# Minimum-delay width ratio in complementary SiC inverter chains

## Statement

A complementary (CMOS) inverter consists of an n-channel MOSFET of width $W_n$ between the output node and ground, and a p-channel MOSFET of width $W_p$ between the output node and the supply $V_{DD}$. The two gates are joined and form the input. Let $\mu_n$ and $\mu_p$ be the channel mobilities of electrons and holes along the direction of the current, and define

$$s=\frac{W_p}{W_n},\qquad m=\frac{\mu_n}{\mu_p}.$$

Let $t_f$ be the delay of a falling output and $t_r$ that of a rising output. Consider a chain of identical self-loaded stages, each charging its own drains and the gates of the next stage. Let the two transistors have equal channel lengths, gate overdrives and capacitances per width. Under premises P1 to P5 below, three results hold.

**Delay law.** The sum of the two delays, called the pair delay, is

$$t_\Sigma=t_f+t_r=\tau F(s),\qquad F(s)=(1+s)\left(1+\frac{m}{s}\right),\tag{1}$$

where the time $\tau$, given by Eq. (9), is independent of both widths.

**Minimum.** On $s>0$ the pair delay has a single minimum, at

$$s_{\mathrm{opt}}=\sqrt m,\qquad t_{\Sigma,\min}=\tau\left(1+\sqrt m\right)^2.\tag{2}$$

**Symmetric drive.** The ratio $s=m$ makes the two drive currents and the two delays equal. Its pair delay exceeds the minimum unless $m=1$:

$$\frac{F(m)}{F(\sqrt m)}=1+\left(\frac{\sqrt m-1}{\sqrt m+1}\right)^2.\tag{3}$$

## Premises and conventions

For each transistor, $V_G$ and $V_D$ denote the magnitudes of the gate-source and drain-source voltages, $V_T$ the magnitude of the threshold voltage and $I$ the magnitude of the drain current. With input voltage $V_{\mathrm{in}}$ and output voltage $V$, the n-channel device has $V_G=V_{\mathrm{in}}$ and $V_D=V$. The p-channel device has $V_G=V_{DD}-V_{\mathrm{in}}$ and $V_D=V_{DD}-V$. Each body is tied to its source, and all parameters refer to one fixed temperature.

**P1. Channel.** Each transistor obeys the gradual-channel model. At a point where the channel potential differs from the source potential by the magnitude $\phi$, the mobile charge per area has the magnitude $C_{ox}(V_G-V_T-\phi)$, with $C_{ox}$ the oxide capacitance per area. This charge drifts with a constant mobility that is independent of the width. No current flows for $V_G\le V_T$. For $V_D>V_G-V_T$ the current keeps the value it has at $V_D=V_G-V_T$. The current follows the terminal voltages without lag, and there is no series resistance.

**P2. Matching.** Both transistors have the same length $L$, the same $C_{ox}$ and the same $V_T$, with $0<V_T<V_{DD}/2$. When fully switched on they therefore have the same overdrive. We write

$$V_{ov}=V_{DD}-V_T,\qquad \theta=\frac{V_T}{V_{DD}},\qquad 0<\theta<\frac12 .$$

**P3. Load.** Each transistor contributes a capacitance $c_g$ per width to the node at its gate and $c_d$ per width to the node at its drain. These two positive constants are the same for both types and are independent of voltage. All capacitances are lumped between node and ground, and there is no other load. An output node that drives one identical stage thus carries

$$C=c\,(W_n+W_p)=c\,W_n(1+s),\qquad c=c_d+c_g.\tag{4}$$

**P4. Switching.** The input of a stage is a step from one rail to the other, and the output starts from the rail that corresponds to the earlier input. The delay is the time from the step until the output reaches $V_{DD}/2$.

**P5. Chain.** The input step of each stage occurs at the instant when the preceding output reaches $V_{DD}/2$, so that the delays of successive stages add. The last stage carries the same load as the others. The ratio $s$ may take any positive value.

These premises are the range of validity of Eqs. (1) to (3). Where a later section changes one of them, it names the change.

## Proof

### Step 1. The drain current

Let $y$ run along the channel from the source at $y=0$ to the drain at $y=L$. The drift current is the product of width, charge per area, mobility and field:

$$I=\mu W C_{ox}\,(V_G-V_T-\phi)\,\frac{d\phi}{dy}.$$

By P1 the current is that of the steady state, so it has the same value at every $y$. Integration over the channel, along which $\phi$ rises from $0$ to $V_D$, gives

$$IL=\mu WC_{ox}\int_0^{V_D}(V_G-V_T-\phi)\,d\phi=\mu WC_{ox}\left[(V_G-V_T)V_D-\frac{V_D^2}{2}\right].$$

This holds up to $V_D=V_G-V_T$, where the bracket equals $(V_G-V_T)^2/2$. A fully switched-on transistor has $V_G=V_{DD}$. With the gain factor $\beta=\mu C_{ox}W/L$ its current is

$$I(V_D)=\begin{cases}\beta\left(V_{ov}V_D-\tfrac12V_D^2\right), & 0\le V_D\le V_{ov},\\ \tfrac12\beta V_{ov}^2, & V_D\ge V_{ov}.\end{cases}\tag{5}$$

The first line is the linear region and the second is saturation. By P2 the two transistors differ in Eq. (5) through their gain factors and through nothing else. The ratio of these is

$$\frac{\beta_p}{\beta_n}=\frac{\mu_pW_p}{\mu_nW_n}=\frac{s}{m}.\tag{6}$$

### Step 2. The falling delay

At time zero the input steps from $0$ to $V_{DD}$. The p-channel device then has $V_G=0$ and carries no current. The n-channel device is fully on and discharges the output node from $V=V_{DD}$. Conservation of charge on the node requires

$$C\,\frac{dV}{dt}=-I_n(V).$$

The current is positive between $V_{DD}/2$ and $V_{DD}$, so the voltage falls monotonically and the variables can be separated:

$$t_f=C\int_{V_{DD}/2}^{V_{DD}}\frac{dV}{I_n(V)}.$$

Because $\theta<1/2$, the boundary $V=V_{ov}$ between the two regions of Eq. (5) lies inside the interval of integration. From $V_{DD}$ down to $V_{ov}$ the transistor is saturated. The voltage drops by $V_T$ at constant current, which takes the time

$$t_1=\frac{2CV_T}{\beta_nV_{ov}^2}=\frac{C}{\beta_nV_{ov}}\,\frac{2\theta}{1-\theta}.$$

From $V_{ov}$ down to $V_{DD}/2$ the transistor is in the linear region. The partial fractions

$$\frac{1}{V_{ov}V-V^2/2}=\frac{1}{V_{ov}}\left(\frac1V+\frac{1}{2V_{ov}-V}\right)$$

give the duration of this part as

$$t_2=\frac{C}{\beta_nV_{ov}}\left[\ln\frac{V}{2V_{ov}-V}\right]_{V_{DD}/2}^{V_{ov}}=\frac{C}{\beta_nV_{ov}}\ln\frac{4V_{ov}-V_{DD}}{V_{DD}}.$$

The logarithm vanishes at the upper limit, and the argument that remains equals $3-4\theta$. Adding the two parts yields

$$t_f=\frac{C\,g(\theta)}{\beta_nV_{ov}},\qquad g(\theta)=\frac{2\theta}{1-\theta}+\ln(3-4\theta).\tag{7}$$

Both terms of $g$ are positive for $0<\theta<1/2$, and neither contains a width or a mobility.

### Step 3. The rising delay

Now the input steps from $V_{DD}$ to $0$. The n-channel device is off, and the p-channel device charges the node from $V=0$:

$$C\,\frac{dV}{dt}=I_p(V_{DD}-V).$$

In terms of its drain voltage $V_D=V_{DD}-V$ this reads $C\,dV_D/dt=-I_p(V_D)$. The variable $V_D$ starts at $V_{DD}$ and equals $V_{DD}/2$ when the output does. The equation, the initial value and the end point are those of Step 2, with $\beta_p$ in place of $\beta_n$. The capacitance is the same for both edges by P3, and $V_{ov}$ and $\theta$ are the same by P2. Hence

$$t_r=\frac{C\,g(\theta)}{\beta_pV_{ov}}=\frac{m}{s}\,t_f,\tag{8}$$

where the second form follows from Eq. (6).

### Step 4. The pair delay

Collect the factors that do not depend on the widths into a resistance-width product $\rho$ and a time $\tau$:

$$\rho=\frac{L\,g(\theta)}{\mu_nC_{ox}V_{ov}},\qquad \tau=\rho\,c=\frac{c\,L\,g(\theta)}{\mu_nC_{ox}V_{ov}}.\tag{9}$$

Equations (7) and (8) become $t_f=\rho C/W_n$ and $t_r=m\rho C/W_p$. Inserting the load of Eq. (4) gives

$$t_f=\tau(1+s),\qquad t_r=\tau\,m\left(1+\frac1s\right).\tag{10}$$

The absolute width has cancelled, because enlarging both transistors by one factor multiplies the load and the currents by that same factor. The sum of the two delays is $\tau(1+s)(1+m/s)$, which proves Eq. (1).

Multiplied out, the delay factor is

$$F(s)=1+m+s+\frac ms.\tag{11}$$

Each term belongs to one transistor driving the capacitance of one type. The term $1$ is the n-channel device discharging the n-channel capacitance, and $m$ is the p-channel device charging the p-channel capacitance. Neither depends on $s$. The term $s$ is the n-channel device discharging the p-channel capacitance, and $m/s$ is the p-channel device charging the n-channel capacitance. Widening the p-channel device lengthens the first of these cross terms and shortens the second.

### Step 5. The minimum

For positive $A$, $B$ and $s$, expanding the square verifies the identity

$$As+\frac Bs=2\sqrt{AB}+\left(\sqrt{As}-\sqrt{\frac Bs}\right)^2.\tag{12}$$

The square is zero at $s=\sqrt{B/A}$ and positive at every other $s$. The left side therefore has a single global minimum at that point, where its two terms are equal. With $A=1$ and $B=m$, Eq. (11) becomes

$$F(s)=\left(1+\sqrt m\right)^2+\frac{\left(s-\sqrt m\right)^2}{s}.\tag{13}$$

This proves Eq. (2). The derivative $F'(s)=1-m/s^2$ is negative below $\sqrt m$ and positive above it, so the pair delay grows monotonically on either side of the optimum. At the optimum, Eq. (10) gives

$$t_f=\tau\left(1+\sqrt m\right),\qquad t_r=\tau\left(m+\sqrt m\right)=\sqrt m\;t_f.\tag{14}$$

For $m>1$ the stage with the shortest pair delay thus rises more slowly than it falls.

The position of the minimum contains none of $V_{DD}$, $V_T$, $L$, $C_{ox}$ and $c$, which enter through $\tau$. A change that multiplies both mobilities by one factor divides $\tau$ by that factor and leaves $s_{\mathrm{opt}}$ where it was.

### Step 6. Comparison with symmetric drive

By Eq. (6) the gain factors are equal at $s=m$, and Eq. (10) then gives $t_f=t_r=\tau(1+m)$. Hence $F(m)=2(1+m)$. Since

$$2(1+m)=\left(\sqrt m+1\right)^2+\left(\sqrt m-1\right)^2,$$

division by $(1+\sqrt m)^2$ proves Eq. (3). The squared fraction in that equation is less than 1 for every positive $m$, so symmetric drive costs less than a factor of 2 in pair delay.

Equation (10) shows where the excess arises. For $m>1$, raising $s$ from $\sqrt m$ to $m$ shortens the rising delay by $\tau(\sqrt m-1)$ and lengthens the falling delay by $\tau\sqrt m(\sqrt m-1)$. The loss is $\sqrt m$ times the gain, and the net increase is $\tau(\sqrt m-1)^2$.

Equation (11) is unchanged when $s$ is replaced by $m/s$. In particular $F(1)=F(m)$: equal widths and symmetric drive give the same pair delay, and the optimum is the geometric mean of these two ratios.

The ratio $s=m$ solves a different minimisation. In Eq. (10), $t_f$ increases with $s$ and $t_r$ decreases, so the larger of the two is least where they cross. Symmetric drive therefore minimises the slower edge of a single stage, whereas $s=\sqrt m$ minimises the sum of the edges.

## Consequences

### Width of the minimum

Write $s=\sqrt m\,e^{u}$, so that $u$ measures the departure from the optimum on a logarithmic scale. Then $s+m/s=2\sqrt m\cosh u$. With $\cosh u=1+2\sinh^2(u/2)$, the relative excess delay is

$$\frac{F(s)}{F(\sqrt m)}-1=\frac{4\sqrt m}{\left(1+\sqrt m\right)^2}\,\sinh^2\frac u2.\tag{15}$$

The prefactor is at most 1, because $(1+\sqrt m)^2-4\sqrt m=(1-\sqrt m)^2\ge0$. A width ratio that is off by a factor of 2 in either direction has $\cosh u=5/4$ and $\sinh^2(u/2)=1/8$. It raises the pair delay by at most one eighth, whatever the value of $m$.

Setting Eq. (15) equal to a tolerance $\delta$ and solving for $u$ shows that the pair delay stays within a factor $1+\delta$ of its minimum for

$$\frac{\sqrt m}{q}\le s\le q\sqrt m,\qquad \ln q=2\,\operatorname{arsinh}\frac{\left(1+\sqrt m\right)\sqrt\delta}{2\,m^{1/4}}.\tag{16}$$

### Chains and rings

Each stage inverts its input, so falling and rising outputs alternate along a chain. In a chain with an even number $N$ of stages, half of the outputs fall and half rise for either polarity of the input edge. By P5 the total delay is

$$T_N=\frac N2\,\tau F(s),\tag{17}$$

which is least at $s=\sqrt m$. In a ring with an odd number $N$ of stages, every node rises once and falls once per period. With the delays of P4 and P5 the period is $N\tau F(s)$, and the same ratio gives the highest frequency.

An open chain with an odd number $N=2k+1$ of stages, $k\ge1$, has the delay $kt_\Sigma+t_f$ for one input polarity and $kt_\Sigma+t_r$ for the other. Their mean is again Eq. (17). To minimise the longer of the two, take $m\ge1$. For $s\le m$ the rising delay is the larger one, and the longer chain delay is

$$kt_\Sigma+t_r=\tau\left[k+(k+1)m+ks+\frac{(k+1)m}{s}\right].$$

By Eq. (12) this expression is least at $s^2=m(k+1)/k$, and it decreases with $s$ up to that point. For $s\ge m$ the longer delay is $kt_\Sigma+t_f$. Its derivative, $\tau(k+1-km/s^2)$, is positive there because $s^2\ge m^2\ge m$. The best ratio for the slower polarity is therefore

$$s_{\mathrm{odd}}=\min\left(m,\ \sqrt{m\,\frac{N+1}{N-1}}\right),\tag{18}$$

which tends to $\sqrt m$ as $N$ grows.

### Stages sized one by one

Drop the requirement that the stages be identical. Give stage $i$ the total width $w_i=W_{n,i}+W_{p,i}$ and the ratio $s_i$, so that $W_{n,i}=w_i/(1+s_i)$ and $W_{p,i}=s_iw_i/(1+s_i)$. With the capacitances per width of P3 its load is $C_i=c_dw_i+c_gw_{i+1}$. Steps 2 and 3 hold for any constant load, so its pair delay is

$$t_{\Sigma,i}=\rho\,C_i\left(\frac{1}{W_{n,i}}+\frac{m}{W_{p,i}}\right)=\rho\left(c_d+c_g\frac{w_{i+1}}{w_i}\right)F(s_i).\tag{19}$$

The bracket on the right depends on the total widths and not on the ratios. At fixed total widths the sum of the pair delays is thus least when every $s_i$ equals $\sqrt m$, in a tapered chain as well as in a uniform one.

In a ring, $w_{N+1}=w_1$, and the product of the $N$ quotients $w_{i+1}/w_i$ is 1. By the inequality of the arithmetic and geometric means their sum is at least $N$, with equality when all $w_i$ are the same. The period therefore satisfies

$$\sum_{i=1}^{N}t_{\Sigma,i}\ge N\tau\left(1+\sqrt m\right)^2.$$

Identical stages with $s=\sqrt m$ attain this bound, so no other choice of the $2N$ widths makes the ring faster.

### Unequal devices and an added load

Return to identical stages, but relax P2 and P3. Let each type have its own length, oxide capacitance and threshold, with both thresholds between $0$ and $V_{DD}/2$. Steps 2 and 3 then give $t_f=\rho_nC/W_n$ and $t_r=\rho_pC/W_p$. Here $\rho_n$ and $\rho_p$ follow from the formula for $\rho$ in Eq. (9), each with the mobility and the other parameters of its own transistor. Let the total capacitances per width be $c_n$ and $c_p$, and add a fixed capacitance $C_x$ to every output node. With $c_n'=c_n+C_x/W_n$ the load is $C=W_n(c_n'+c_ps)$, and

$$t_\Sigma=(c_n'+c_ps)\left(\rho_n+\frac{\rho_p}{s}\right).$$

At fixed $W_n$, Eq. (12) applies with $A=\rho_nc_p$ and $B=\rho_pc_n'$, and gives

$$s_{\mathrm{opt}}=\sqrt{\frac{\rho_p\,c_n'}{\rho_n\,c_p}},\qquad t_{\Sigma,\min}=\left(\sqrt{\rho_nc_n'}+\sqrt{\rho_pc_p}\right)^2.\tag{20}$$

Matched devices have $\rho_p/\rho_n=m$ and $c_n=c_p=c$. For them the optimum is $\sqrt{m\,[1+C_x/(cW_n)]}$, which returns to Eq. (2) at $C_x=0$. The upward shift depends on holding $W_n$ fixed. If the total width $w=W_n+W_p$ of the matched devices is held fixed instead, the load $cw+C_x$ is independent of $s$. Then $t_\Sigma=\rho\,(c+C_x/w)F(s)$, and the optimum remains $\sqrt m$.

### Switching voltage and energy

Under the original premises, define the static switching voltage $V_M$ as the input voltage at which the steady output equals the input. At this point each transistor has $V_D=V_G$, which exceeds $V_G-V_T$, so both are saturated. Their currents are equal:

$$\beta_n(V_M-V_T)^2=\beta_p(V_{DD}-V_M-V_T)^2.$$

Both brackets are positive when the transistors conduct. Taking the positive square root and using Eq. (6) gives

$$V_M=V_T+\frac{r}{1+r}\,(V_{DD}-2V_T),\qquad r=\sqrt{\frac sm}.\tag{21}$$

Symmetric drive has $r=1$ and $V_M=V_{DD}/2$. The minimum-delay ratio has $r=m^{-1/4}$, which for $m>1$ places the switching voltage below the middle of the supply range.

During a complete rising transition the supply delivers the charge $CV_{DD}$ at the voltage $V_{DD}$. During a falling transition the p-channel device is off by P1 and P4, and the supply delivers nothing. The energy drawn per stage in a full cycle is therefore

$$E=CV_{DD}^2=c\,W_n(1+s)V_{DD}^2.\tag{22}$$

At equal $W_n$, the energy and the gate area $L(W_n+W_p)$ at $s=\sqrt m$ are both $(1+\sqrt m)/(1+m)$ times their values at $s=m$.

## Numerical illustration: a model 6H-SiC CMOS chain

Take a chain of $N$ = 10 identical stages with a supply of 12 V, channel lengths of 2 µm and $W_n$ = 10 µm. The 6H-SiC transistors are represented by a model that obeys P1 to P5 with the assumed parameters below. All results that follow are those of this model, not measured properties of 6H-SiC.

| Assumed parameter | Value |
|---|---|
| Electron channel mobility $\mu_n$ | 30 cm²/(V s) |
| Hole channel mobility $\mu_p$ | 6 cm²/(V s) |
| Threshold magnitude $V_T$ | 3 V |
| Oxide thickness $t_{ox}$ | 40 nm |
| Relative permittivity of the oxide $\kappa$ | 3.9 |
| Drain capacitance per width $c_d$ | 1 fF/µm |

With the vacuum permittivity $\varepsilon_0$, the oxide capacitance is $C_{ox}=\kappa\varepsilon_0/t_{ox}$ = 0.863 fF/µm². The model takes the gate capacitance per width to be $c_g=C_{ox}L$ = 1.73 fF/µm, so that $c$ = 2.73 fF/µm. The overdrive is 9 V, and $\theta$ = 0.250 is below 1/2, as P2 requires. Equation (7) gives $g$ = 1.36, and Eq. (9) gives $\tau$ = 318 ps.

The mobility ratio is $m$ = 5, so the minimum-delay ratio is $\sqrt m$ = 2.24. Equations (4), (10), (17), (21) and (22) give the following values for three designs.

| Quantity | Equal widths, $s=1$ | Minimum delay, $s=\sqrt m$ | Symmetric drive, $s=m$ |
|---|---|---|---|
| $W_p$ (µm) | 10.0 | 22.4 | 50.0 |
| $C$ (fF) | 54.5 | 88.2 | 164 |
| $t_f$ (ns) | 0.64 | 1.03 | 1.91 |
| $t_r$ (ns) | 3.18 | 2.30 | 1.91 |
| $t_\Sigma$ (ns) | 3.82 | 3.33 | 3.82 |
| $T_N$ (ns) | 19.1 | 16.7 | 19.1 |
| $V_M$ (V) | 4.85 | 5.40 | 6 |
| $E$ (pJ) | 7.85 | 12.7 | 23.6 |

The two outer designs have the same chain delay, as $F(1)=F(m)$ requires, and it lies 14.6 % above the minimum. By Eq. (16) the chain delay stays within 2 % of the minimum for $s$ between 1.65 and 3.03, that is, for $W_p$ between 16.5 µm and 30.3 µm.

The pair delay has a shallow minimum of 3.33 ns at $s=\sqrt m$, well to the left of the point $s=m$ where the falling and rising delays cross. The curves show Eq. (10) and its sum for the model chain, with $m$ = 5 and $\tau$ = 318 ps held fixed. On the logarithmic axis of $s$ the pair delay is symmetric about its minimum, with the rising edge dominating for narrow p-channel devices and the falling edge for wide ones.

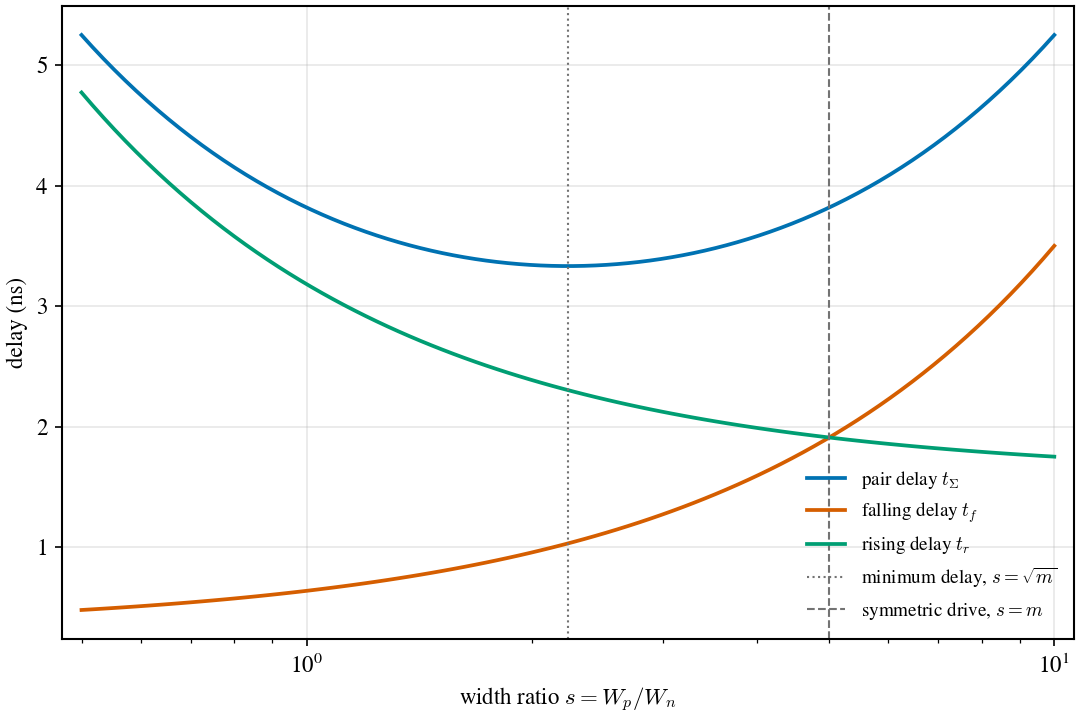

Narrowing the p-channel device from the symmetric-drive width of 50 µm to the optimum of 22.4 µm lowers the switching voltage by 0.596 V. It reduces the gate area and the energy per cycle by 46.1 %, and it shortens the delay of the chain from 19.1 ns to 16.7 ns.